# Exponential telegraph amplitudes from competing percolation paths

## Statement

Let an n-channel memory cell contain $N\ge 2$ parallel source-drain paths with independent Gaussian local thresholds of common mean $\mu$ and standard deviation $s$. The path with the lowest threshold carries the read current. If a trap captures an electron and blocks this path, the cell threshold rises by an amount $G$. With

$$\lambda_N=\frac{s}{\sqrt{2\ln N}},$$

the following two limits hold as $N\to\infty$:

$$\Pr(G>\lambda_N v)\to e^{-v}\quad(v\ge 0),\qquad \frac{\langle G\rangle}{\lambda_N}\to 1 .$$

The telegraph amplitude is thus asymptotically exponential with mean $\lambda_N$. At every finite $N\ge2$ the mean is

$$\langle G\rangle=sN\int_{-\infty}^{\infty}Q(x)\,[1-Q(x)]^{N-1}\,dx, \tag{1}$$

where

$$\varphi(x)=\frac{e^{-x^2/2}}{\sqrt{2\pi}},\qquad Q(x)=\int_x^\infty\varphi(y)\,dy=\tfrac12\,\mathrm{erfc}\!\left(\frac{x}{\sqrt2}\right).$$

## Premises and conventions

1. Path $i$ delivers the read current once the gate voltage reaches its local threshold $V_i$. The cell threshold is therefore $\min_i V_i$.
2. The $V_i$ are independent and Gaussian, with mean $\mu$ and standard deviation $s$.
3. The trap lies on the path of lowest threshold. When filled, it removes that path from conduction and leaves the other thresholds unchanged.
4. The amplitude $G$ is the threshold with the trap filled minus the threshold with the trap empty. Its statistics are taken over an ensemble of cells.

Order the thresholds as $V_{(1)}<V_{(2)}<\dots$; ties have probability zero. Before capture the cell threshold is $V_{(1)}$. After capture the lowest remaining threshold is $V_{(2)}$. Hence

$$G=V_{(2)}-V_{(1)} .$$

The problem is the distribution of the gap between the two lowest of $N$ Gaussian values.

## Proof

### Step 1: reduction to standard variables

Define the depth of a threshold below the mean by $T_i=(\mu-V_i)/s$. The $T_i$ are independent standard Gaussian variables. The lowest threshold corresponds to the largest depth $T_{(1)}$, and the second lowest to the second largest depth, written $T$. Then

$$D\equiv\frac{G}{s}=T_{(1)}-T .$$

### Step 2: the gap at a given second depth

There are $N(N-1)$ ways to choose which path has the largest depth and which has the second largest. The other $N-2$ depths must lie below the second. The joint density of $T_{(1)}=x$ and $T=t$ is therefore

$$N(N-1)\,\varphi(x)\,\varphi(t)\,[1-Q(t)]^{N-2},\qquad x>t .$$

Integration over $x$ from $t$ to infinity gives the density of $T$:

$$f(t)=N(N-1)\,\varphi(t)\,Q(t)\,[1-Q(t)]^{N-2}.$$

Division of the joint density by $f(t)$ leaves $\varphi(x)/Q(t)$. Given $T=t$, the largest depth is thus a Gaussian variable conditioned to exceed $t$, and

$$\Pr(D>d\mid T=t)=\frac{Q(t+d)}{Q(t)} . \tag{2}$$

Averaging over $T$ gives the amplitude distribution at finite $N$:

$$\Pr(G>g)=N(N-1)\int_{-\infty}^{\infty}\varphi(t)\,Q\!\left(t+\frac gs\right)[1-Q(t)]^{N-2}\,dt . \tag{3}$$

For the mean, note that exactly one depth exceeds $x$ when $T\le x<T_{(1)}$. The length of this interval is $D$. The probability that exactly one of $N$ depths exceeds $x$ is $NQ(x)[1-Q(x)]^{N-1}$. Integration over $x$ gives (1).

### Step 3: bounds on the Gaussian tail

Let $h(x)=\varphi(x)/Q(x)$. For $x>0$,

$$Q(x)=\int_x^\infty\varphi(y)\,dy<\int_x^\infty\frac yx\,\varphi(y)\,dy=\frac{\varphi(x)}{x},$$

so $h(x)>x$. For a bound from the other side, differentiate

$$\frac{d}{dx}\left[Q(x)-\frac{x\varphi(x)}{1+x^2}\right]=-\frac{2\varphi(x)}{(1+x^2)^2}<0 .$$

The bracket decreases and tends to zero at infinity, so it is positive. Hence, for $x>0$,

$$x<h(x)<x+\frac1x . \tag{4}$$

Since $d\ln Q/dx=-h$, the ratio in (2) is

$$\frac{Q(t+d)}{Q(t)}=\exp\left[-\int_t^{t+d}h(x)\,dx\right].$$

Inserting (4) and integrating gives, for $t>0$ and $d\ge0$,

$$\frac{e^{-td-d^2/2}}{1+d/t}\;\le\;\frac{Q(t+d)}{Q(t)}\;\le\; e^{-td-d^2/2}. \tag{5}$$

At large $t$ the gap therefore decays on the scale $1/t$. The remaining task is to locate $T$.

Step 3 is illustrated by the conditional probability (2), plotted against the scaled gap $td$ with the second depth held fixed at $t=1$, 2 and 5. On the logarithmic scale the curves bend below the straight line $e^{-td}$, and they approach it as $t$ grows.

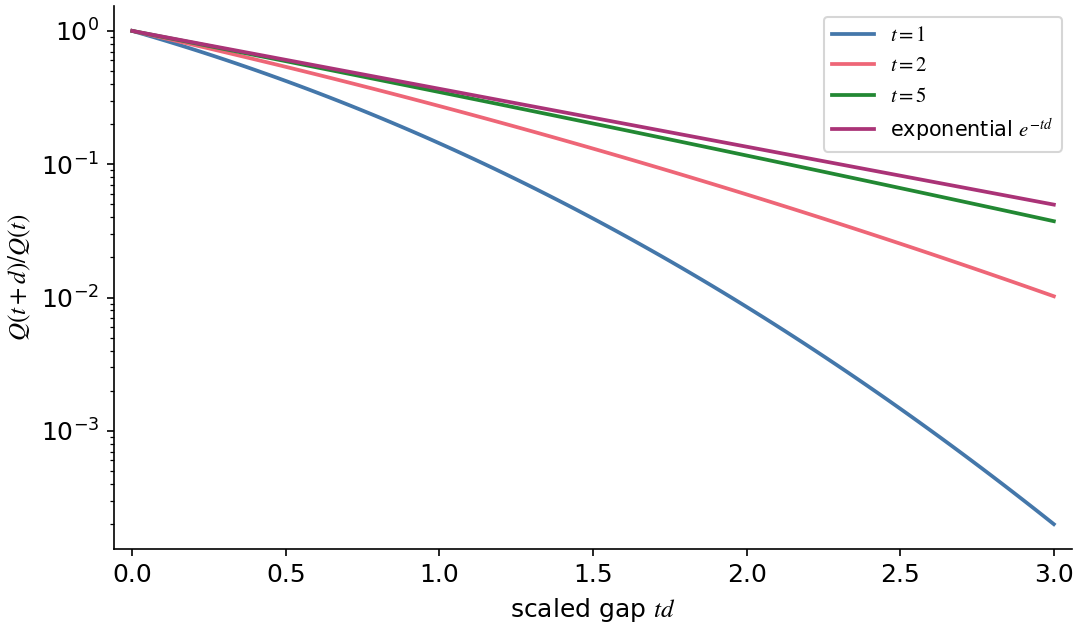

### Step 4: location of the second depth

Set $b=\sqrt{2\ln N}$, so that $e^{-b^2/2}=1/N$, and fix $0<\varepsilon<1$.

**Upper side.** If $T>(1+\varepsilon)b$, at least one depth exceeds $(1+\varepsilon)b$. The union bound and $Q(x)<\varphi(x)/x$ give

$$\Pr[T>(1+\varepsilon)b]\le NQ\big((1+\varepsilon)b\big)\le\frac{N^{\,1-(1+\varepsilon)^2}}{(1+\varepsilon)b\sqrt{2\pi}}\to0 .$$

**Lower side.** Let $c=(1-\varepsilon)b$ and $p=Q(c)$. The event $T<c$ means that at most one depth exceeds $c$, apart from an event of probability zero. Thus

$$\Pr(T<c)=(1-p)^N+Np(1-p)^{N-1}\le(1+N)\,e^{-(N-1)p}. \tag{6}$$

The upper bound in (4) implies

$$Np\ge\frac{N c\,\varphi(c)}{1+c^2}=\frac{c}{(1+c^2)\sqrt{2\pi}}\,N^{\,1-(1-\varepsilon)^2}.$$

The exponent of $N$ is positive, while $c$ grows as $\sqrt{\ln N}$. So $Np$ grows faster than any multiple of $\ln N$, and the right side of (6) vanishes faster than any inverse power of $N$.

Together, the two sides show that $T$ lies between $(1-\varepsilon)b$ and $(1+\varepsilon)b$ with probability tending to one.

### Step 5: the exponential law

Put $d=v/b$ with $v\ge0$ fixed. For $T$ in the interval just found, (5) gives

$$\frac{\exp\left[-(1+\varepsilon)v-v^2/(2b^2)\right]}{1+v/[(1-\varepsilon)b^2]}\le\Pr(bD>v\mid T)\le e^{-(1-\varepsilon)v}.$$

The values of $T$ outside the interval contribute at most their own probability, which tends to zero. As $N\to\infty$, every limit point of $\Pr(bD>v)$ therefore lies between $e^{-(1+\varepsilon)v}$ and $e^{-(1-\varepsilon)v}$. Since $\varepsilon$ can be taken arbitrarily small,

$$\Pr(bD>v)\to e^{-v}.$$

Because $bD=G\sqrt{2\ln N}/s=G/\lambda_N$, this is the first limit of the statement.

### Step 6: convergence of the mean

Convergence of a distribution does not by itself imply convergence of its mean, so the mean needs a separate argument.

**Lower bound.** For a nonnegative variable, $\langle bD\rangle=\int_0^\infty\Pr(bD>v)\,dv$. Fatou's lemma and Step 5 give

$$\liminf_{N\to\infty}\langle bD\rangle\ge\int_0^\infty e^{-v}\,dv=1 .$$

**Upper bound.** The conditional mean follows from (2) by an integration by parts:

$$r(t)\equiv\langle D\mid T=t\rangle=\frac{1}{Q(t)}\int_t^\infty Q(x)\,dx=\frac{\varphi(t)-tQ(t)}{Q(t)}=h(t)-t .$$

By (4), $r(t)<1/t$ for $t>0$. The part of the average with $T\ge c=(1-\varepsilon)b$ is therefore at most $1/[(1-\varepsilon)b]$.

For the part with $T<c$, a bound valid at all $t$ is needed:

- For $t\ge0$, the upper bound in (5), extended to $t=0$ by continuity, gives $r(t)\le\int_0^\infty e^{-x^2/2}dx=\sqrt{\pi/2}<2$.
- For $t<0$, the derivative $h'=h(h-t)$ is positive because $h>0>t$. Hence $h(t)\le h(0)=\sqrt{2/\pi}<1$ and $r(t)<1+|t|$.

In both cases $r(t)\le2+|t|$. Moreover $\langle T^2\rangle\le\sum_i\langle T_i^2\rangle=N$, and $(2+|T|)^2\le8+2T^2$. The Cauchy-Schwarz inequality then bounds the contribution of $T<c$ to $\langle bD\rangle$ by

$$b\,\sqrt{8+2N}\,\sqrt{\Pr(T<c)}\to0,$$

since (6) vanishes faster than any inverse power of $N$. Therefore

$$\limsup_{N\to\infty}\langle bD\rangle\le\frac{1}{1-\varepsilon}.$$

Letting $\varepsilon\to0$ and combining with the lower bound yields $\langle bD\rangle\to1$, that is, $\langle G\rangle/\lambda_N\to1$. This completes the proof.

## Consequences

**Slope on a logarithmic plot.** In the limit law, the probability of exceeding $g$ falls by a factor of ten for each increase of $g$ by $\lambda_N\ln10$.

**Dependence on the number of paths.** Replacing $N$ by $N^2$ doubles $\ln N$ and divides $\lambda_N$ by $\sqrt2$. At fixed $N$, the scale is proportional to $s$.

**Trap at a random path.** Replace premise 3 by a trap that blocks one path chosen uniformly and independently of the thresholds. Blocking a path other than the lowest leaves the minimum unchanged. The lowest path is hit with probability $1/N$, so for $g\ge0$

$$\Pr(\text{shift}>g)=\frac1N\Pr(G>g).$$

The prefactor changes, but the exponential scale does not.

**Incomplete blocking.** Suppose that the filled trap raises the threshold of the lowest path by a finite amount $u>0$. The new cell threshold is the smaller of $V_{(1)}+u$ and $V_{(2)}$, so the shift is $\min(u,G)$. Its distribution agrees with that of $G$ for amplitudes below $u$ and ends at $u$.

## Numerical illustration

Consider a planar cell with a channel 32 nm wide and a boron doping of 2 × 10¹⁸ per cubic centimetre. The model assumes that each path occupies a strip as wide as the mean acceptor spacing $N_A^{-1/3}$, where $N_A$ is the doping. It also assumes independent Gaussian strip thresholds with $s=$ 50 mV. The results below belong to this model.

The strip width is

$$a=N_A^{-1/3},$$

which equals 7.94 nm. The channel width divided by $a$ is 4.03, and rounding down gives $N=$ 4 paths.

The asymptotic formula gives the mean amplitude

$$\lambda_N=\frac{s}{\sqrt{2\ln N}},$$

which equals 30.0 mV. The finite-$N$ integral (1) gives 36.6 mV. For this small number of paths the asymptotic formula thus underestimates the model's mean, by 18 percent.

The tail can be compared in the same way at an amplitude of 100 mV:

| Quantity | Limit law | Finite $N$ |
|---|---|---|
| Mean amplitude (mV) | 30.0 | 36.6 |
| Probability of exceeding 100 mV | 0.0358 | 0.0418 |

The finite-$N$ probability comes from (3). It applies to a trap on the lowest path. For a trap on a randomly chosen path it is divided by $N$, which gives 0.0105.

The approach to the limit shows in the ratio $\langle G\rangle/\lambda_N$ computed from (1). It is 1.22 for the cell above and 1.03 for a hypothetical system with 10⁸ paths, which is closer to the limiting value of one.